\section{Additivity of the sputtering yield for molecular ions}

The sputtering yield is the mean number of target atoms ejected per incident particle. For a molecular ion the incident particle is the whole ion, so its yield $Y_{\mathrm{mol}}$ counts every target atom ejected by one molecule. The yield $Y_i$ belongs to a single atom of species $i$ and is counted per atom. Projectile atoms that leave the target again are not counted. All energies are kinetic energies on arrival at a reference plane just outside the surface, and $\hat{\mathbf v}$ is the direction of incidence.

For a molecule of atoms with masses $M_i$ and total mass $M_{\mathrm{mol}}=\sum_i M_i$, arriving with kinetic energy $E$, the result to be derived is
\begin{equation}
Y_{\mathrm{mol}}(E,\hat{\mathbf v})=\sum_i Y_i\!\left(\frac{M_i}{M_{\mathrm{mol}}}E,\;\hat{\mathbf v}\right).
\label{eq:goal}
\end{equation}

\subsection{Premises}

\begin{enumerate}
\item \emph{Common velocity.} On arrival all atoms of the molecule move with the same velocity $\mathbf v$. Rotation and vibration are left out, and so is the mass of the missing electron.
\item \emph{Free breakup.} The molecule separates at the reference plane. The breakup changes no atomic velocity, and the fragments exert no forces on one another afterwards.
\item \emph{Kinetic ejection.} The charge and the electronic energy of the projectile have no influence on the ejection of target atoms.
\item \emph{Linear cascades.} Every moving atom collides with target atoms at rest, in a target whose state is not changed by the atoms already set in motion. Collisions do not increase the total kinetic energy. A target atom must give up at least an energy $U>0$ to leave the surface.
\item \emph{Same target, uniform illumination.} The yields $Y_i$ and $Y_{\mathrm{mol}}$ refer to the same surface composition and structure. The target is periodic along the surface with a cell of area $A$, and the impact points are uniformly distributed over the cell. A disordered target is represented by a large cell.
\end{enumerate}

Premise 4 contains the statement that the cascades started by different fragments do not interact.

\subsection{Step 1: the energy carried by each atom}

By premise 1 the kinetic energy of the molecule is
\begin{equation}
E=\sum_i\tfrac12 M_i v^2=\tfrac12 M_{\mathrm{mol}}v^2,
\qquad\text{so}\qquad v^2=\frac{2E}{M_{\mathrm{mol}}}.
\end{equation}
Premise 2 leaves the velocity of each atom unchanged. Atom $i$ therefore enters the target with
\begin{equation}
E_i=\tfrac12 M_i v^2=\frac{M_i}{M_{\mathrm{mol}}}\,E,
\qquad \sum_i E_i=E.
\label{eq:share}
\end{equation}
The energy is shared in proportion to mass, because the velocity is common. For the same reason every atom has the direction of incidence $\hat{\mathbf v}$ of the molecule.

\subsection{Step 2: the yield as a sum over collision generations}

Let $x$ denote the state of a moving atom at the start of a free flight: its species, position and velocity. Projectile atoms carry their own species label, even if the target contains the same element. Two functions describe the target:
\begin{itemize}
\item $w(x)$ is the probability that an atom starting a flight in state $x$ is a target atom and leaves through the surface before its next collision. For projectile atoms $w=0$.
\item $K(x,x')\,dx$ is the mean number of atoms that start a new flight in $dx$ after the next collision of an atom that started in $x'$. It counts both the scattered atom and the recoil.
\end{itemize}
A reflection at the surface barrier is treated as part of the flight. By premise 4, $w$ and $K$ are properties of the target and do not depend on how many other atoms are moving.

Let $\phi_0(x)$ be the density of the states in which the projectile atoms enter, and $\phi_n(x)$ the mean density of flight starts in generation $n$. Each atom of generation $n$, in state $x'$, contributes $K(x,x')\,dx$ to the mean number in the next generation. Since the mean of a sum is the sum of the means,
\begin{equation}
\phi_{n+1}(x)=\int K(x,x')\,\phi_n(x')\,dx' \equiv (K\phi_n)(x),
\qquad \phi_n=K^n\phi_0 .
\end{equation}
Every ejected atom leaves at the end of one particular flight. Adding the ejections from all generations gives the mean number of ejected target atoms,
\begin{equation}
\mathcal Y[\phi_0]=\sum_{n=0}^{\infty}\int w(x)\,(K^n\phi_0)(x)\,dx .
\label{eq:series}
\end{equation}

The series converges. Its terms are not negative, and its partial sums are bounded by energy conservation: each ejection takes at least $U$ from the kinetic energy, which starts at $E$ and is not increased by collisions. No partial sum can therefore exceed $E/U$.

\subsection{Step 3: superposition of the fragments}

Let atom $i$ cross the reference plane at $\mathbf r_i$. Its entry state is $x_i=(i,\mathbf r_i,\mathbf v)$, and a molecule provides the initial density
\begin{equation}
\phi_0(x)=\sum_i\delta(x-x_i).
\end{equation}
The operator $K$ is linear, and so are its powers and the integral with $w$. The finite sum over atoms can be exchanged with the convergent sum over generations, which gives
\begin{equation}
\mathcal Y\Big[\sum_i\delta(x-x_i)\Big]
=\sum_i\mathcal Y[\delta(x-x_i)]
=\sum_i y_i(\mathbf r_i,\mathbf v).
\label{eq:super}
\end{equation}
Here $y_i(\mathbf r,\mathbf v)$ is the mean number of target atoms ejected by a single atom of species $i$ that enters at $\mathbf r$ with velocity $\mathbf v$. The step uses mean values throughout, so the numbers ejected by the fragments need not be statistically independent.

\subsection{Step 4: average over the impact point}

The atoms of one molecule enter at different points. Let $\mathbf R$ be the point at which the centre of mass crosses the reference plane, $\mathbf d_i$ the position of atom $i$ relative to the centre of mass, and $\mathbf n$ the surface normal. Atom $i$ moves along a straight line with direction $\mathbf v$, so it crosses the plane at
\begin{equation}
\mathbf r_i=\mathbf R+\boldsymbol\rho_i,\qquad
\boldsymbol\rho_i=\mathbf d_i-\frac{\mathbf n\cdot\mathbf d_i}{\mathbf n\cdot\mathbf v}\,\mathbf v .
\end{equation}
The offset lies in the plane, since $\mathbf n\cdot\boldsymbol\rho_i=0$. The atoms also arrive at different times, but this has no effect because $w$ and $K$ do not depend on time.

By premise 5, $y_i$ is periodic in $\mathbf r$. The integral of a periodic function over a full cell is unchanged by a shift of its argument, and therefore
\begin{equation}
\frac1A\int_A y_i(\mathbf R+\boldsymbol\rho_i,\mathbf v)\,d^2R
=\frac1A\int_A y_i(\mathbf R,\mathbf v)\,d^2R
= Y_i(E_i,\hat{\mathbf v}).
\label{eq:shift}
\end{equation}
The last equality is the definition of the single-atom yield under uniform illumination. The offsets have dropped out, so the result holds for each orientation of the molecule and hence for any distribution of orientations.

Averaging \eqref{eq:super} over the cell with \eqref{eq:shift}, and inserting the energies \eqref{eq:share}, gives \eqref{eq:goal}. This completes the derivation.

\subsection{Homonuclear ions and thresholds}

For a molecule of $m$ equal atoms, $M_i/M_{\mathrm{mol}}=1/m$ and all terms of the sum are equal. With the direction of incidence held fixed and omitted from the notation,
\begin{equation}
Y_{\mathrm{mol}}(E)=m\,Y_{\mathrm{atom}}(E/m),
\qquad
Y_{\mathrm{mol}}(E)=2\,Y_{\mathrm{atom}}(E/2)\quad (m=2).
\label{eq:diatomic}
\end{equation}
Per atom, the diatomic ion has the yield of a single atom at the same velocity. At the same total energy the two yields generally differ. If $Y_{\mathrm{atom}}=C\,E^p$ holds at both $E$ and $E/2$, then
\begin{equation}
\frac{Y_{\mathrm{mol}}(E)}{Y_{\mathrm{atom}}(E)}=2^{\,1-p}.
\label{eq:power}
\end{equation}
The molecule ejects more atoms than a single atom of equal energy for $p<1$, equally many for $p=1$, and fewer for $p>1$.

Suppose that $Y_i$ vanishes up to a threshold $\varepsilon_i$ and is positive above it. The sum in \eqref{eq:goal} is positive as soon as one of its terms is. The threshold of the molecule is therefore
\begin{equation}
E_{\mathrm{th,mol}}=\min_i\left(\frac{M_{\mathrm{mol}}}{M_i}\,\varepsilon_i\right),
\end{equation}
which is twice the atomic threshold for a homonuclear diatomic ion.

\subsection{What the premises on breakup and interaction exclude}

\paragraph{Energy released in the breakup.} Let a homonuclear diatomic ion with atomic mass $M$ separate with an additional kinetic energy $Q$ of relative motion. The centre of mass has speed $v=\sqrt{E/M}$. The reduced mass is $M/2$, so the relative speed is $u=2\sqrt{Q/M}$. In the centre-of-mass frame the atoms have velocities $\pm\mathbf u/2$. With $\chi$ the angle between $\mathbf u$ and $\mathbf v$, their energies in the target frame are
\begin{equation}
E_\pm=\frac M2\left|\mathbf v\pm\frac{\mathbf u}{2}\right|^2
=\frac E2+\frac Q2\pm\sqrt{EQ}\,\cos\chi .
\label{eq:release}
\end{equation}
For an isotropic direction of $\mathbf u$ the mean of $\cos^2\chi$ is $1/3$. The root-mean-square spread of the atomic energy about its mean, divided by $E/2$, is then
\begin{equation}
\frac{\sqrt{EQ/3}}{E/2}=2\sqrt{\frac{Q}{3E}} .
\end{equation}
The spread grows as the square root of $Q/E$, while the relative shift of the mean is $Q/E$ itself. Premise 2 sets $Q=0$ and removes both.

\paragraph{Interaction of the cascades.} Suppose that premise 4 is relaxed, so that the mean number of ejected atoms contains a part quadratic in the initial density,
\begin{equation}
\mathcal Y[\phi]=\mathcal L[\phi]+\mathcal B[\phi,\phi],
\end{equation}
with $\mathcal L$ linear and $\mathcal B$ bilinear and symmetric. For two fragments with initial densities $\phi_1$ and $\phi_2$,
\begin{equation}
\mathcal Y[\phi_1+\phi_2]-\mathcal Y[\phi_1]-\mathcal Y[\phi_2]=2\,\mathcal B[\phi_1,\phi_2].
\end{equation}
The terms $\mathcal B[\phi_1,\phi_1]$ and $\mathcal B[\phi_2,\phi_2]$ belong to the single-atom yields and cancel. Within this quadratic form, additivity thus requires the cross term between different fragments to vanish, which is weaker than full linearity.

\subsection{Numerical illustration: O$_2^+$ on silicon}

A beam of O$_2^+$ ions with energy $E$ = 1000 eV strikes a model silicon target at normal incidence. The state of the surface is held fixed, as premise 5 demands. Each oxygen atom has a mass of 16 amu. Both atoms arrive with a speed of 77.7 km/s, and each carries 500 eV.

For the silicon yield of a single oxygen atom the model takes the assumed law
\begin{equation}
Y_{\mathrm O}(\varepsilon)=
\begin{cases}
b\left(\sqrt{\varepsilon/\varepsilon_{\mathrm{th}}}-1\right), & \varepsilon>\varepsilon_{\mathrm{th}},\\[2pt]
0, & \varepsilon\le\varepsilon_{\mathrm{th}},
\end{cases}
\label{eq:law}
\end{equation}
with the assumed parameters $b$ = 0.1 and $\varepsilon_{\mathrm{th}}$ = 50 eV. The numbers below are therefore results of this model. For $E>2\varepsilon_{\mathrm{th}}$, equation \eqref{eq:diatomic} gives
\begin{equation}
Y_{\mathrm{O_2}}(E)=2\,Y_{\mathrm O}(E/2)
=2b\left(\sqrt{\frac{E}{2\varepsilon_{\mathrm{th}}}}-1\right).
\label{eq:O2}
\end{equation}

The single-atom yield at half the beam energy is 0.216, and the yield of the molecular ion is twice this value, 0.432 silicon atoms per O$_2^+$ ion. A single oxygen atom with the full beam energy would eject 0.347 silicon atoms. The molecule-to-atom ratio at equal total energy is thus 1.25. As $E/\varepsilon_{\mathrm{th}}$ grows without bound, this ratio tends to $\sqrt2$, the value of \eqref{eq:power} for $p=1/2$.

The order of the two yields depends on the energy. Setting $Y_{\mathrm{O_2}}(E)=Y_{\mathrm O}(E)$ in the range $E>2\varepsilon_{\mathrm{th}}$ gives
\begin{equation}
(\sqrt2-1)\sqrt{\frac{E}{\varepsilon_{\mathrm{th}}}}=1,
\qquad
E_\times=\frac{\varepsilon_{\mathrm{th}}}{(\sqrt2-1)^2}=(3+2\sqrt2)\,\varepsilon_{\mathrm{th}},
\end{equation}
which is 291 eV here. Between $\varepsilon_{\mathrm{th}}$ and $E_\times$ the molecule ejects fewer silicon atoms than a single oxygen atom of the same total energy. Above $E_\times$ it ejects more, and the chosen beam energy lies in this range.

At which total energies does the molecular ion eject more silicon than a single oxygen atom? The plot shows both model yields against the total kinetic energy $E$, with $b$ = 0.1 and $\varepsilon_{\mathrm{th}}$ = 50 eV held fixed. The curve of the molecule leaves zero only at $2\varepsilon_{\mathrm{th}}$, crosses that of the single atom at $E_\times$ and stays above it from there on.

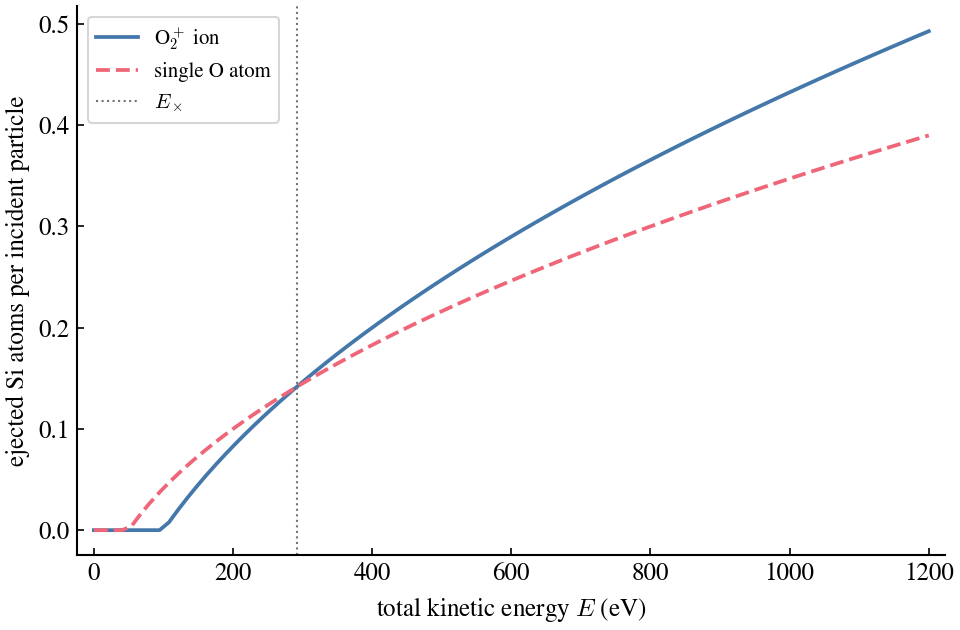

Each ion carries one elementary charge $e$, so a beam current $I$ delivers $I/e$ molecules per second. For $I$ = 100 nA the model target loses $I\,Y_{\mathrm{O_2}}/e$ = 2.70 × 10¹¹ silicon atoms per second.